# Sum of the VCD rotational strengths of CHFClBr

## Problem

A model of (S)-CHFClBr has assumed tetrahedral bond angles and assumed C–H, C–F, C–Cl and C–Br bond lengths of 1.10, 1.35, 1.75 and 1.95 Å. The table gives the masses $M_n$, the assumed fixed charges $q_n$ and the equilibrium positions $\mathbf r_n$. The frame is a right-handed principal-axis frame with its origin at the centre of mass. All numerical results belong to this model.

| Atom | $M_n$/amu | $q_n/e$ | $x$/Å | $y$/Å | $z$/Å |
|---|---|---|---|---|---|
| C | 12 | 0.30 | -0.6504 | 0.4669 | 0.4506 |
| H | 1 | 0.10 | -0.7144 | 0.6045 | 1.5401 |
| F | 19 | −0.25 | -0.8949 | 1.6425 | -0.1665 |
| Cl | 35 | −0.10 | -1.8347 | -0.7166 | -0.0585 |
| Br | 79 | −0.05 | 1.1359 | -0.1561 | -0.0220 |

Take the vibrations as harmonic. Take the electric and magnetic dipole moments (SI units) as linear in the displacements $\boldsymbol\xi_n$ and their velocities:

$$\mu_\beta=d_\beta+\sum_{n,\alpha}P^n_{\alpha\beta}\,\xi_{n\alpha},\qquad m_\beta=\sum_{n,\alpha}A^n_{\alpha\beta}\,\dot\xi_{n\alpha}.$$

Here $\mathbf d$ is the permanent dipole, and $P^n$ and $A^n$ are the real atomic polar and axial tensors. The vibrational circular dichroism (VCD) of fundamental $i$ is measured by its rotational strength

$$R_i=\operatorname{Im}\big(\langle0|\boldsymbol\mu|1_i\rangle\cdot\langle1_i|\mathbf m|0\rangle\big).$$

**(a)** Express $R_i$ through the atomic tensors.

**(b)** Derive the sum of $R_i$ over all fundamentals of a neutral, non-linear molecule of $N$ atoms.

**(c)** Specialise to fixed charges. Evaluate the dipole moment and the sum over the nine fundamentals of the model, and give the sum for its enantiomer.

**(d)** Check the sum by a numerical normal-mode analysis. Use assumed springs of 400 N/m along the four bonds and 80 N/m between the six pairs of substituents, all relaxed at equilibrium.

## Solution

### (a) One fundamental

Introduce mass-weighted normal coordinates by $\xi_{n\alpha}=\sum_j S_{n\alpha,j}Q_j$. Then $\boldsymbol\mu=\mathbf d+\sum_j\mathbf p_jQ_j$ and $\mathbf m=\sum_j\mathbf a_j\dot Q_j$, with

$$p_{j\beta}=\sum_{n,\alpha}P^n_{\alpha\beta}S_{n\alpha,j},\qquad a_{j\beta}=\sum_{n,\alpha}A^n_{\alpha\beta}S_{n\alpha,j}.$$

For an oscillator of angular frequency $\omega$, $\dot Q$ is the momentum conjugate to $Q$, and

$$\langle0|Q|1\rangle=\sqrt{\frac{\hbar}{2\omega}},\qquad\langle1|\dot Q|0\rangle=\mathrm i\sqrt{\frac{\hbar\omega}{2}}.$$

The frequency cancels in the product:

$$R_i=\frac\hbar2\,\mathbf p_i\cdot\mathbf a_i.\tag{1}$$

### (b) The sum rule

The product $\mathbf p_j\cdot\mathbf a_j$ is defined for all $3N$ coordinates, including translations and rotations. The square matrix with elements $\sqrt{M_n}\,S_{n\alpha,j}$ is orthogonal, so

$$\sum_{j=1}^{3N}S_{n\alpha,j}S_{n'\alpha',j}=\frac{\delta_{nn'}\delta_{\alpha\alpha'}}{M_n}.$$

It follows that

$$\sum_{j=1}^{3N}\mathbf p_j\cdot\mathbf a_j=\sum_n\frac{P^n\!:\!A^n}{M_n},\qquad P^n\!:\!A^n=\sum_{\alpha,\beta}P^n_{\alpha\beta}A^n_{\alpha\beta}.$$

The six rigid motions must be subtracted from this sum.

**Translations.** A rigid shift leaves the dipole of a neutral molecule unchanged. Hence $\mathbf p_j=0$, and these three terms vanish.

**Rotations.** Let $\mathbf e_k$ be the unit vector along principal axis $k$, with moment of inertia $I_k$. The normalised rotation has $\mathbf S_{n,k}=\mathbf e_k\times\mathbf r_n/\sqrt{I_k}$. In the chosen frame these three modes are orthogonal, with mass weighting, to each other and to the translations. A rigid rotation turns the permanent dipole with the molecule, so

$$\mathbf p_k=\frac{\mathbf e_k\times\mathbf d}{\sqrt{I_k}},\qquad\mathbf a_k=\frac{\mathbf G_k}{\sqrt{I_k}},\qquad G_{k\beta}=\sum_{n,\alpha}(\mathbf e_k\times\mathbf r_n)_\alpha A^n_{\alpha\beta}.$$

The vector $\mathbf G_k$ is the magnetic moment per unit angular velocity about axis $k$. Subtraction gives

$$\boxed{\sum_{i=1}^{3N-6}R_i=\frac\hbar2\left[\sum_n\frac{P^n\!:\!A^n}{M_n}-\sum_{k=x,y,z}\frac{(\mathbf e_k\times\mathbf d)\cdot\mathbf G_k}{I_k}\right]}\tag{2}$$

No force constant appears on the right. For a non-polar molecule the rotational terms vanish and the atomic sum remains.

### (c) Fixed charges

To first order in the motion, $\boldsymbol\mu=\sum_nq_n(\mathbf r_n+\boldsymbol\xi_n)$ and $\mathbf m=\tfrac12\sum_nq_n\,\mathbf r_n\times\dot{\boldsymbol\xi}_n$. With the Levi-Civita symbol $\varepsilon_{\alpha\beta\gamma}$,

$$P^n_{\alpha\beta}=q_n\delta_{\alpha\beta},\qquad A^n_{\alpha\beta}=\tfrac12q_n\sum_\gamma\varepsilon_{\alpha\beta\gamma}r_{n\gamma}.$$

The first tensor is symmetric and the second antisymmetric, so $P^n\!:\!A^n=0$ for each atom.

Define the second moment of the charges, $K_{\alpha\beta}=\sum_nq_nr_{n\alpha}r_{n\beta}$. Then

$$\mathbf G_k=\tfrac12\sum_nq_n\,\mathbf r_n\times(\mathbf e_k\times\mathbf r_n)=\tfrac12\big(\mathbf e_k\operatorname{tr}K-K\mathbf e_k\big).$$

The part along $\mathbf e_k$ is perpendicular to $\mathbf e_k\times\mathbf d$ and drops out of (2). Inserting $\mathbf e_x\times\mathbf d=(0,-d_z,d_y)$ and its cyclic partners gives

$$\sum_iR_i=\frac\hbar4\left[d_xK_{yz}\Big(\frac1{I_z}-\frac1{I_y}\Big)+d_yK_{zx}\Big(\frac1{I_x}-\frac1{I_z}\Big)+d_zK_{xy}\Big(\frac1{I_y}-\frac1{I_x}\Big)\right].\tag{3}$$

Call the three terms $t_x,t_y,t_z$, each including the factor $\hbar/4$. With $d$ in $e$ Å, $K$ in $e$ Å² and $I$ in amu Å², their unit is

$R_0=\hbar e^2$ Å/amu = 1.630 × 10⁻⁵⁵ C² m³ s⁻¹.

The data, with $\mathbf d=\sum_nq_n\mathbf r_n$ and $I_x=\sum_nM_n(y_n^2+z_n^2)$ and cyclically, give:

| $k$ | $I_k$/(amu Å²) | $d_k$/($e$ Å) | Element of $K$/($e$ Å²) | $t_k/R_0$ |
|---|---|---|---|---|
| $x$ | 79.629 | 0.08383 | $K_{yz}$ = 0.2202 | −4.091 × 10⁻⁶ |
| $y$ | 246.04 | −0.1306 | $K_{zx}$ = −0.2447 | 7.496 × 10⁻⁵ |
| $z$ | 314.69 | 0.3378 | $K_{xy}$ = 0.1106 | −7.930 × 10⁻⁵ |

The dipole moment is $|\mathbf d|$ = 0.372 $e$ Å = 1.79 D. The sum over the nine fundamentals is

$\sum_iR_i$ = −8.430 × 10⁻⁶ $R_0$ = **−1.374 × 10⁻⁶⁰ C² m³ s⁻¹**.

The enantiomer follows from $\mathbf r_n\to-\mathbf r_n$. This reverses $\mathbf d$ and leaves $K$ and $I_k$ unchanged, so the (R) form has the sum 1.374 × 10⁻⁶⁰ C² m³ s⁻¹.

### (d) Check with the nine modes

With $\hat{\mathbf r}_{nn'}$ the unit vector between two atoms and $k_{nn'}$ their spring constant, the harmonic potential is

$$V=\tfrac12\sum_{n<n'}k_{nn'}\big[\hat{\mathbf r}_{nn'}\cdot(\boldsymbol\xi_n-\boldsymbol\xi_{n'})\big]^2.$$

Its mass-weighted $15\times15$ Hessian has six zero eigenvalues and nine positive eigenvalues $\omega_i^2$. The normalised eigenvectors are $\sqrt{M_n}\,S_{n\alpha,i}$. Equation (1) then gives the strength at each wavenumber $\tilde\nu_i=\omega_i/2\pi c$:

| Mode | $\tilde\nu_i$/cm⁻¹ | $R_i$/(C² m³ s⁻¹) |
|---|---|---|
| 1 | 208 | 7.871 × 10⁻⁶⁰ |
| 2 | 262 | −3.757 × 10⁻⁶⁰ |
| 3 | 316 | −8.038 × 10⁻⁶⁰ |
| 4 | 737 | 2.633 × 10⁻⁶⁰ |
| 5 | 935 | 9.441 × 10⁻⁵⁹ |
| 6 | 943 | −9.617 × 10⁻⁵⁹ |
| 7 | 1041 | −4.754 × 10⁻⁶⁰ |
| 8 | 1073 | 6.429 × 10⁻⁶⁰ |
| 9 | 3064 | 3.094 × 10⁻⁶³ |
| Sum | | −1.374 × 10⁻⁶⁰ |

The total agrees with (3). Although the atomic sum vanishes for fixed charges, the nine rotational strengths of this polar model do not cancel: they add up to minus the three rotational terms.

The spring constant between the substituents is varied in the plot, with the bond springs held at 400 N/m and the geometry, masses and charges unchanged. The strengths of the three lowest modes and the combined strength of the other six all depend on this spring constant. Their sum stays at −1.374 × 10⁻⁶⁰ C² m³ s⁻¹, as it must, since no force constant appears in (3).

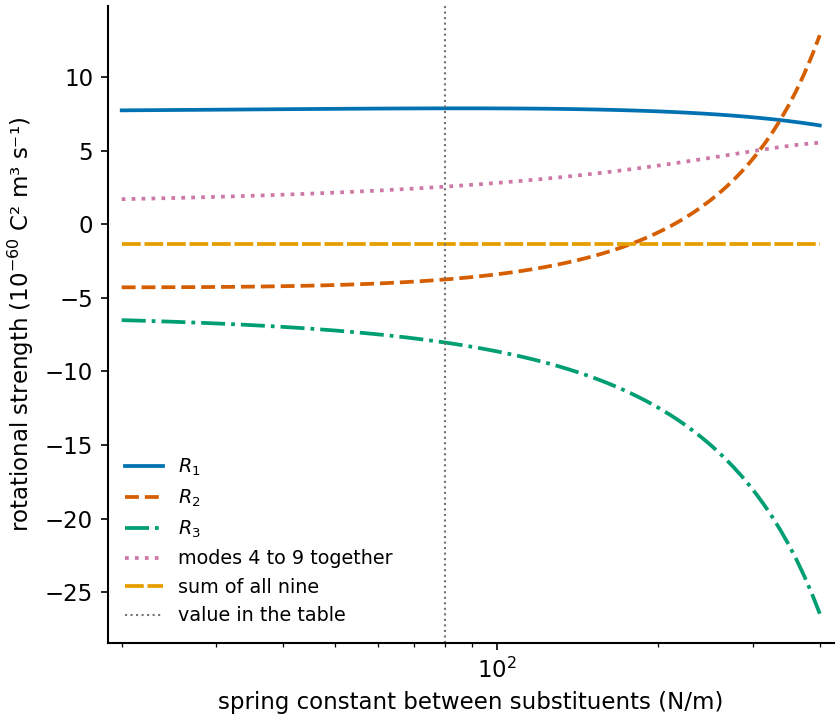

